# Rotationally resolved MVCD and the rotational g factor

**Conventions.** Double primes mark the lower vibrational state, single primes the upper one. $J$ and $M$ without primes belong to the lower level. The field $B$ and the light both point along $+z$. Left circular light carries $+\hbar$ per photon along its direction of travel, right circular light $-\hbar$. The signal is $\Delta A=A_L-A_R$. Frequencies are $\nu$, and $b=\mu_N B/h$ is the field in frequency units.

**Premises.** Both vibrational states are $\Sigma$ states of a linear molecule. The rotational magnetic moment is $g\mu_N\mathbf J/\hbar$, with one $g$ per vibrational state. Terms of order $B^2$ in the energy and changes of the transition moments with field are left out. The $M$ sublevels are equally populated, except where Problem 5(c) lifts this premise.

## Problem 1. Shift of one Zeeman component

Find the frequency of each component with $\Delta M=\pm1$, and assign it to a circular polarisation.

**Solution.** The energy $-\boldsymbol\mu\cdot\mathbf B$ gives

$$E=-g\mu_N B\,M .$$

Subtract the lower shift from the upper one and divide by $h$. For a line with zero-field centre $\nu_0$,

$$\nu_\pm(M)=\nu_0-b\,[\,g'(M\pm1)-g''M\,].$$

Angular momentum about $z$ is conserved. Absorption of a left circular photon therefore raises $M$ by 1, and absorption of a right circular photon lowers it by 1. So $A_L$ collects the $\nu_+$ components and $A_R$ the $\nu_-$ components.

Replacing $M$ by $-M$ in $\nu_-$ gives

$$\nu_-(-M)-\nu_0=-[\nu_+(M)-\nu_0].$$

The two patterns of positions are mirror images about $\nu_0$.

## Problem 2. Strength of one Zeeman component

The vibrational transition dipole lies along the molecular axis, with unit vector $\mathbf u$. Find how the strengths of the $\Delta M=+1$ components depend on $M$ in R(J) and P(J).

**Solution.** The rotational functions are $Y_{JM}$, with parity $(-1)^J$. The vector $\mathbf u$ is odd and has rank 1, so it connects $J$ with $J+1$ (R) and $J-1$ (P).

Left circular light acts through $u_+=u_x+iu_y$. Since $[J_+,u_+]=0$,

$$\langle J',M+2|J_+u_+|J,M\rangle=\langle J',M+2|u_+J_+|J,M\rangle .$$

Use $J_+|J,M\rangle=\hbar\sqrt{(J-M)(J+M+1)}\,|J,M+1\rangle$ on both sides.

*R branch.* With $x_M=\langle J+1,M+1|u_+|J,M\rangle$,

$$\sqrt{(J-M)(J+M+3)}\;x_M=\sqrt{(J-M)(J+M+1)}\;x_{M+1},$$

$$\frac{x_{M+1}^2}{x_M^2}=\frac{J+M+3}{J+M+1}\quad\Rightarrow\quad S_R(M)\propto(J+M+1)(J+M+2).$$

*P branch.* With $y_M=\langle J-1,M+1|u_+|J,M\rangle$,

$$\sqrt{(J-M-2)(J+M+1)}\;y_M=\sqrt{(J-M)(J+M+1)}\;y_{M+1},$$

$$\frac{y_{M+1}^2}{y_M^2}=\frac{J-M-2}{J-M}\quad\Rightarrow\quad S_P(M)\propto(J-M)(J-M-1).$$

$S_P$ vanishes for $M=J$ and $M=J-1$, where the upper level has no sublevel $M+1$. Sums may thus run over all $M$ from $-J$ to $J$.

Reflection in a plane containing $z$ reverses $M$ and exchanges $u_+$ with $u_-$. The strengths for $\Delta M=-1$ follow from those above by $M\to-M$.

## Problem 3. Intensity-weighted line centre

Average the shifts of Problem 1 with the strengths of Problem 2. Write the centre of the $\Delta M=\pm1$ group as $\nu_0\mp g_{\rm eff}\,b$ and find $g_{\rm eff}$.

**Solution.** The shift is linear in $M$, so the mean $\langle M\rangle$ over the $\Delta M=+1$ group suffices. Use

$$\sum_{M=-J}^{J}M^2=\frac{J(J+1)(2J+1)}{3},$$

while sums of odd powers of $M$ vanish.

*R(J).* Setting $k=J+M+1$,

$$\sum_M S_R=\sum_{k=1}^{2J+1}k(k+1)=\frac{(2J+1)(2J+2)(2J+3)}{3}.$$

The part of $S_R$ linear in $M$ is $(2J+3)M$, so

$$\sum_M M S_R=(2J+3)\,\frac{J(J+1)(2J+1)}{3},\qquad \langle M\rangle_R=\frac J2 .$$

*P(J).* In the same way,

$$\sum_M S_P=\frac{(2J+1)\,2J\,(2J-1)}{3},\qquad \sum_M MS_P=-(2J-1)\,\frac{J(J+1)(2J+1)}{3},$$

$$\langle M\rangle_P=-\frac{J+1}{2}.$$

Insert these means into $g_{\rm eff}=g'(\langle M\rangle+1)-g''\langle M\rangle$:

$$\boxed{g_{\rm eff}^{R(J)}=\frac{g'(J+2)-g''J}{2},\qquad g_{\rm eff}^{P(J)}=\frac{g''(J+1)-g'(J-1)}{2}}$$

The mirror symmetry of positions and strengths gives the opposite shift for $\Delta M=-1$.

*Check at the band origin.* R(0) starts from $M=0$, which has no Zeeman shift, and $g_{\rm eff}=g'$. P(1) ends in $J'=0$, which has no Zeeman shift, and $g_{\rm eff}=g''$.

## Problem 4. One straight line for both branches

Number the lines by $m=J+1$ in R(J) and $m=-J$ in P(J). Show that $g_{\rm eff}$ is linear in $m$. What remains for $g'=g''$?

**Solution.** Write $g'=g''+\delta g$. The boxed results become

$$g_{\rm eff}^{R(J)}=g''+\frac{J+2}{2}\,\delta g,\qquad g_{\rm eff}^{P(J)}=g''-\frac{J-1}{2}\,\delta g .$$

Since $J+2=m+1$ in R and $-(J-1)=m+1$ in P,

$$g_{\rm eff}(m)=g''+\frac{m+1}{2}\,(g'-g'').$$

The slope of $g_{\rm eff}$ against $m$ is half the change of $g$ on vibrational excitation. The value at $m=-1$ is $g''$.

For $g'=g''=g$ the slope vanishes and $g_{\rm eff}=g$ in every line. The individual components then coincide as well: Problem 1 gives $\nu_\pm=\nu_0\mp g\,b$ for each $M$.

## Problem 5. From the shift to the MVCD signal

Let $a(\nu)$ be the zero-field absorbance of one isolated line, symmetric about $\nu_0$ and with a finite first moment. Each Zeeman component has this same profile, scaled by its normalised strength $w_M$.

(a) Find $\Delta A$ to first order in $B$. (b) Find the first moment of $\Delta A$. (c) Find what unequal $M$ populations change to first order in $B$.

**Solution.** (a) The left circular absorbance is

$$A_L(\nu)=\sum_M w_M\,a\big(\nu+b[g'(M+1)-g''M]\big)=a(\nu)+g_{\rm eff}\,b\,\frac{da}{d\nu}+O(B^2).$$

$A_R$ has the opposite shift, so

$$\Delta A(\nu)=2\,g_{\rm eff}\,\frac{\mu_N B}{h}\,\frac{da}{d\nu}.$$

This derivative-shaped signal is the A term. Reversing $B$ exchanges $A_L$ and $A_R$. Hence $\Delta A$ is odd in $B$, and the next correction is of order $B^3$.

For $g_{\rm eff}>0$ the signal of a single-peaked line is positive below $\nu_0$ and negative above it. For $g_{\rm eff}<0$ the lobes are exchanged.

(b) The first moment of a shifted symmetric profile is its shift times its area. Summing over the components,

$$K\equiv\frac{\int(\nu-\nu_0)\,\Delta A\,d\nu}{\int a\,d\nu}=-2\,g_{\rm eff}\,\frac{\mu_N B}{h}.$$

No expansion in $B$ was used, so the relation also holds when the components are spread out. It yields sign and size of $g_{\rm eff}$ from two integrals over the same line.

(c) At temperature $T$ the population of sublevel $M$ gains the factor $1+\eta M$, with $\eta=g''\mu_NB/(k_BT)$. To first order this adds

$$2\eta\,\langle M\rangle\,a(\nu)$$

to $\Delta A$, with $\langle M\rangle$ from Problem 3. The added term is symmetric about $\nu_0$. Its first moment vanishes, and $K$ is unchanged to first order in $B$.

## Problem 6. Size and sign in the $\nu_3$ band of acetylene

Take H–C≡C–H as linear and centrosymmetric. Its $\nu_3$ mode is the antisymmetric C–H stretch.

(a) Show that the results above apply.

(b) Evaluate the signal for a model of this band with an assumed $g'=g''=0.05$ and an assumed band position of 3300 cm$^{-1}$, used for every line. The molecular mass is 26 amu, the field 8 T and the temperature 300 K. The line shape is the Doppler profile.

**Solution.** (a) In the antisymmetric stretch one C–H bond lengthens while the other shortens. The displacement changes sign under inversion. It is unchanged by rotation about the axis and by reflection in planes containing the axis. The mode has symmetry $\Sigma_u^+$, and the fundamental from the $\Sigma_g^+$ ground state is a $\Sigma$–$\Sigma$ band with its dipole along the axis.

The proton spins give each $J$ level a statistical weight. This weight multiplies $\Delta A$ and $a$ alike and cancels in $K$. With spin–rotation coupling and any change of nuclear shielding left out, the nuclear Zeeman energy is equal in both states and drops out of the line positions.

(b) Each circular component moves by

$$g\,b=3.05\ \text{MHz},$$

or 1.02 × 10⁻⁴ cm$^{-1}$. Left circular absorption moves down in frequency, right circular absorption up.

The Doppler profile is a Gaussian, $a=a_0\,e^{-(\nu-\nu_0)^2/2s^2}$, with

$$s=\nu_0\sqrt{\frac{k_BT}{mc^2}}=102\ \text{MHz},$$

where $m$ in this formula is the molecular mass. The slope $|da/d\nu|$ is largest at $\nu_0\pm s$, where it equals $a_0e^{-1/2}/s$. The A term there has the size

$$\frac{|\Delta A|}{a_0}=\frac{2\,g\,b}{s}\,e^{-1/2}=3.619\ \% .$$

The unexpanded difference of the two shifted Gaussians at $\nu_0-s$ gives 3.618 %. The lobe at $\nu_0-s$ is positive, because the assumed $g$ is positive.

The unexpanded difference of the two shifted Gaussians is plotted across the whole line for $g=0.05$ and for the opposite sign, at 8 T and 300 K with the mass and band position of the model. The signal passes through zero at $\nu_0$ and has its lobes close to $\nu_0\pm s$. Reversing the sign of $g$ exchanges the lobes and leaves their size unchanged.

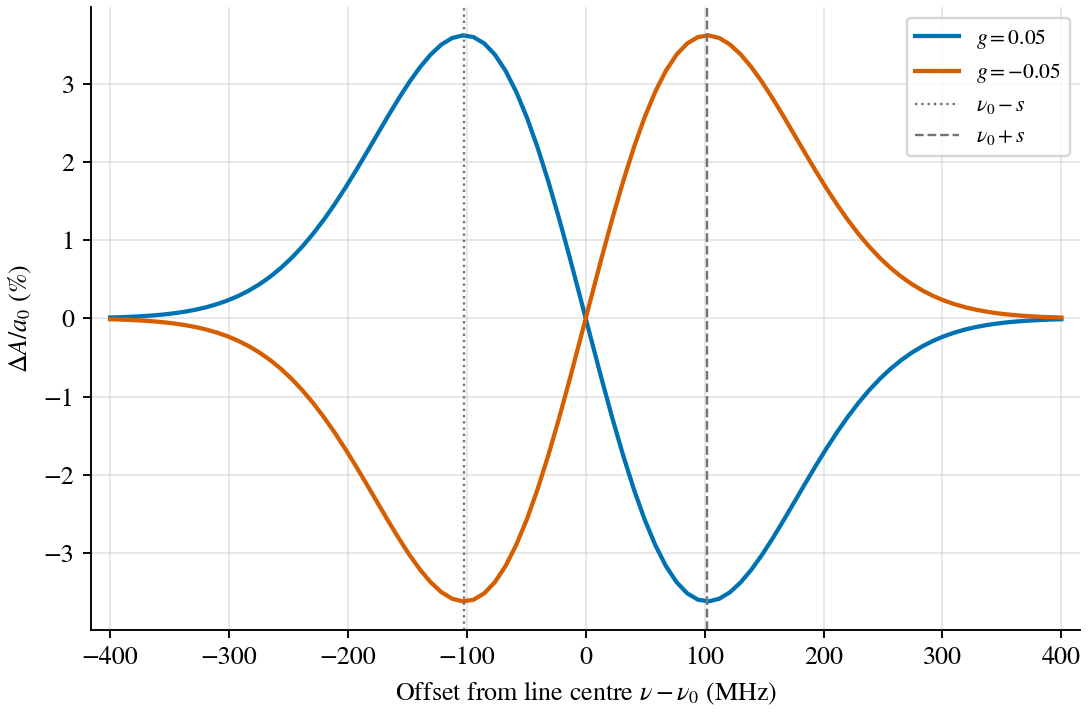

In this model every R and P line shows the same ratio $\Delta A/a_0$ at its lobes. The absolute signal follows the strength of the line.

The population term of Problem 5(c) in R(4), where $\langle M\rangle=2$, is $4\eta=1.95 \times 10^{-6}$ of $a$. This is less than a thousandth of the A-term ratio above.

## Problem 7. Both g factors from two lines

For the same model band at 8 T, now with $g'$ and $g''$ free, take the made-up readings $K=-6.0$ MHz for R(4) and $K=-6.2$ MHz for P(7). Find $g''$ and $g'$, and predict $K$ for R(0) and P(1).

**Solution.** Invert the moment relation:

$$g_{\rm eff}=-\frac{hK}{2\mu_NB}.$$

This gives $g_{\rm eff}=0.04920$ for R(4) and 0.05084 for P(7). Both are positive, since both moments are negative.

The line numbers are $m=5$ and $m=-7$, so Problem 4 gives

$$g_{\rm eff}^{R(4)}=g''+3(g'-g''),\qquad g_{\rm eff}^{P(7)}=g''-3(g'-g'').$$

Half the sum is $g''$, and one sixth of the difference is $g'-g''$:

$$g''=0.05002,\qquad g'-g''=−2.73 × 10⁻⁴,\qquad g'=0.04974.$$

The readings thus describe a model molecule whose $g$ falls on excitation of the stretch. The remaining two lines follow from $g_{\rm eff}=g'$ for R(0) and $g_{\rm eff}=g''$ for P(1):

| Line | $m$ | $g_{\rm eff}$ | $K$ / MHz |
|---|---|---|---|
| P(7) | −7 | 0.0508 | −6.2 |
| P(1) | −1 | 0.0500 | −6.10 |
| R(0) | 1 | 0.0497 | −6.07 |
| R(4) | 5 | 0.0492 | −6.0 |

Two moments, one from each branch, fix the sign and size of both rotational g factors. If $g'=g''$ is known beforehand, a single line is enough.